# Capacitances of a field-induced discharge tester from charge readings

## Question

A large metal calibration disc lies on the insulating sheet that covers the field plate of a charged-device tester. The same sheet stays in place for all readings. A grounded plane with a discharge pin is held above the disc. Three capacitances describe the arrangement: $C_a$ between disc and field plate, $C_b$ between disc and ground, and $C_f$ between field plate and ground.

The disc is neutral before each run. A supply brings the field plate to $V>0$ through a large resistor, and three quantities are read in separate runs:

- $V_d$, the potential of the floating disc, read by a probe that adds no capacitance;
- $Q_f$, the magnitude of the fast charge through the pin, collected before the resistor passes any charge;
- $Q_t$, the magnitude of the total charge through the pin, collected until the plate is back at $V$ with the disc still grounded.

The readings below are made up for this exercise and rounded as data are.

| $V$ (V) | $V_d$ (V) | $Q_f$ (nC) | $Q_t$ (nC) |
|---|---|---|---|
| 200 | 175 | 3.50 | 11.1 |
| 400 | 349 | 6.88 | 21.9 |
| 600 | 523 | 10.37 | 33.0 |
| 800 | 699 | 13.80 | 44.1 |

The errors are independent, with zero mean and standard deviations of 1 V for $V_d$, 0.04 nC for $Q_f$ and 0.1 nC for $Q_t$, rounding included. The plate voltage $V$ is taken as free of error.

(a) Derive $V_d$, $Q_f$ and $Q_t$ in terms of the capacitances.
(b) Infer $C_a$, $C_b$ and $C_f$.
(c) Derive their standard deviations and the covariance of $C_b$ and $C_f$.

## Solution

### (a) Forward model

Potentials are measured from ground. The floating disc has zero net charge:

$$C_a(V_d-V)+C_bV_d=0,\qquad V_d=uV,\qquad u=\frac{C_a}{C_a+C_b}.$$

The field plate then carries the charge

$$Q_p=C_a(V-V_d)+C_fV .$$

When the pin grounds the disc, the resistor keeps $Q_p$ fixed during the fast event. The plate moves to a new potential $V'$ with $Q_p=(C_a+C_f)V'$. The disc, now at zero potential, holds the charge $-C_aV'$. It was neutral before, so this entire charge came through the pin:

$$Q_f=C_aV'=\frac{C_a}{C_a+C_f}\left[C_f+C_a(1-u)\right]V .$$

Inserting $u$ and collecting terms gives the equivalent form

$$Q_f=V\,\frac{C_a}{C_a+C_b}\left[C_b+\frac{C_aC_f}{C_a+C_f}\right].$$

The first factor is the potential of the floating disc. The bracket is the capacitance from disc to ground when the plate is isolated: $C_b$ in parallel with the series pair $C_a$, $C_f$.

Afterwards the supply returns the plate to $V$ while the disc stays at zero. The disc charge becomes $-C_aV$, hence

$$Q_t=C_aV .$$

### (b) Inversion

All three readings are proportional to $V$. For readings $y_i$ with equal standard deviations, minimising $\sum_i(y_i-sV_i)^2$ gives the slope

$$s=\frac{\sum_i V_iy_i}{\sum_i V_i^2}.$$

Let $u$, $s_f$ and $s_t$ be the slopes of $V_d$, $Q_f$ and $Q_t$. The table yields

- $u$ = 0.8730
- $s_f$ = 17.26 pF
- $s_t$ = 55.05 pF

The total charge gives $C_a=s_t$, and the disc potential then gives

$$C_b=s_t\,\frac{1-u}{u}.$$

For $C_f$, multiply the first form of $Q_f/V$ by $C_a+C_f$:

$$s_f(s_t+C_f)=s_tC_f+s_t^2(1-u).$$

This equation is linear in $C_f$, so for $s_t\neq s_f$ it has one solution:

$$C_f=\frac{s_t\left[s_f-s_t(1-u)\right]}{s_t-s_f}.$$

The estimates are

- $C_a$ = 55.05 pF
- $C_b$ = 8.01 pF
- $C_f$ = 14.96 pF

**Check of the scatter.** The squared residuals, each divided by its variance, add up to 5.86. Twelve readings less three fitted slopes give an expected sum of 9. The sum found is smaller, so the scatter about the three lines is no larger than the stated errors lead one to expect.

### (c) Errors

**Slopes.** Since $\partial s/\partial y_i=V_i/\sum_jV_j^2$, independent errors of standard deviation $\sigma_y$ give

$$\sigma_s^2=\sigma_y^2\sum_i\frac{V_i^2}{\left(\sum_jV_j^2\right)^2}=\frac{\sigma_y^2}{\sum_iV_i^2}.$$

Hence $\sigma_u$ = 9.1 × 10⁻⁴, $\sigma_{s_f}$ = 0.037 pF and $\sigma_{s_t}$ = 0.091 pF. The three slopes come from separate runs, so their errors are independent.

**Derivatives.** For $C_b$,

$$\frac{\partial C_b}{\partial s_t}=\frac{1-u}{u},\qquad \frac{\partial C_b}{\partial u}=-\frac{s_t}{u^2}.$$

For $C_f$,

$$\frac{\partial C_f}{\partial s_f}=\frac{s_t^2u}{(s_t-s_f)^2},\qquad \frac{\partial C_f}{\partial u}=\frac{s_t^2}{s_t-s_f},$$

$$\frac{\partial C_f}{\partial s_t}=-\frac{\left[s_f-s_t(1-u)\right]^2+s_t^2u(1-u)}{(s_t-s_f)^2}.$$

**Standard deviations.** To first order in the errors, $\sigma_{C_a}=\sigma_{s_t}$ and

$$\sigma_{C_b}^2=\left(\frac{\partial C_b}{\partial s_t}\right)^2\sigma_{s_t}^2+\left(\frac{\partial C_b}{\partial u}\right)^2\sigma_u^2,$$

$$\sigma_{C_f}^2=\left(\frac{\partial C_f}{\partial s_f}\right)^2\sigma_{s_f}^2+\left(\frac{\partial C_f}{\partial u}\right)^2\sigma_u^2+\left(\frac{\partial C_f}{\partial s_t}\right)^2\sigma_{s_t}^2 .$$

The contributions to $\sigma_{C_f}$, to be added in squares, are:

| Source | Contribution (pF) |
|---|---|
| disc potential, $u$ | 0.073 |
| fast charge, $s_f$ | 0.068 |
| total charge, $s_t$ | 0.028 |

The disc potential contributes most and the total charge least.

**Covariance.** $C_b$ and $C_f$ share the errors of $u$ and $s_t$:

$$\operatorname{cov}(C_b,C_f)=\frac{\partial C_b}{\partial u}\frac{\partial C_f}{\partial u}\sigma_u^2+\frac{\partial C_b}{\partial s_t}\frac{\partial C_f}{\partial s_t}\sigma_{s_t}^2 .$$

With $0<u<1$ and $s_f<s_t$, both products of derivatives are negative. An error that raises $C_b$ through either shared slope therefore lowers $C_f$. The correlation coefficient is −0.75.

The sum $C_b+C_f$ has the variance $\sigma_{C_b}^2+\sigma_{C_f}^2+2\operatorname{cov}(C_b,C_f)$, which gives a standard deviation of 0.070 pF. Leaving out the covariance would give 0.124 pF, which is too large.

The inferred capacitances $C_b$ and $C_f$ and their sum are plotted against the slope $u$, with the charge slopes held at their fitted values $s_t$ = 55.05 pF and $s_f$ = 17.26 pF. As $u$ rises, $C_b$ falls and $C_f$ rises by nearly the same amount, so the sum changes far less than either capacitance.

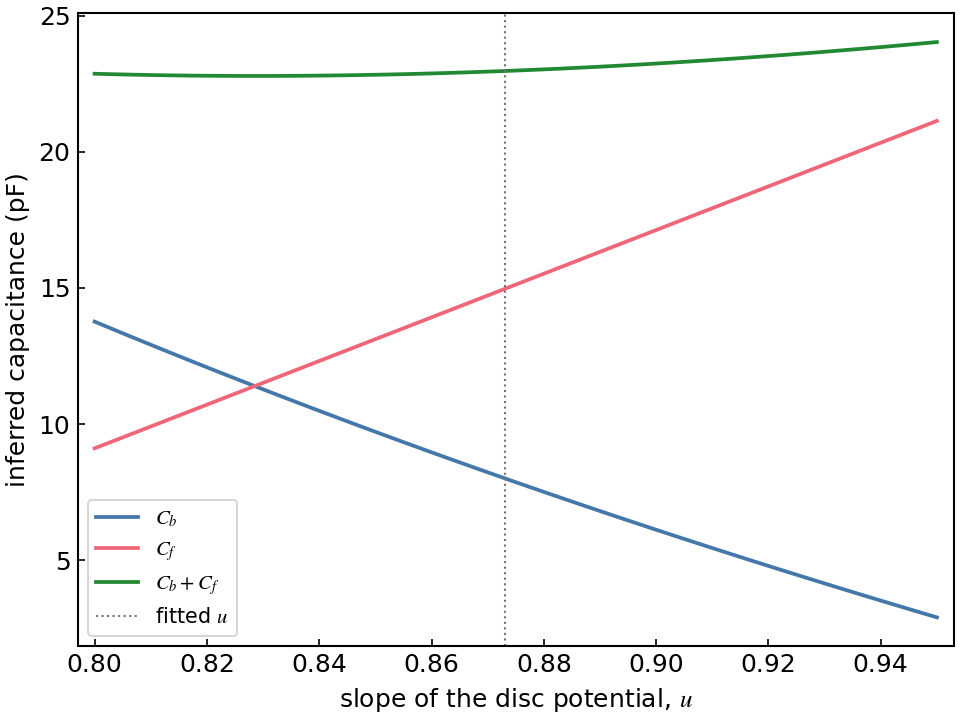

### Final answer

| Capacitance | Estimate (pF) | Standard deviation (pF) |
|---|---|---|
| $C_a$, disc to field plate | 55.05 | 0.09 |
| $C_b$, disc to ground | 8.01 | 0.07 |
| $C_f$, field plate to ground | 14.96 | 0.10 |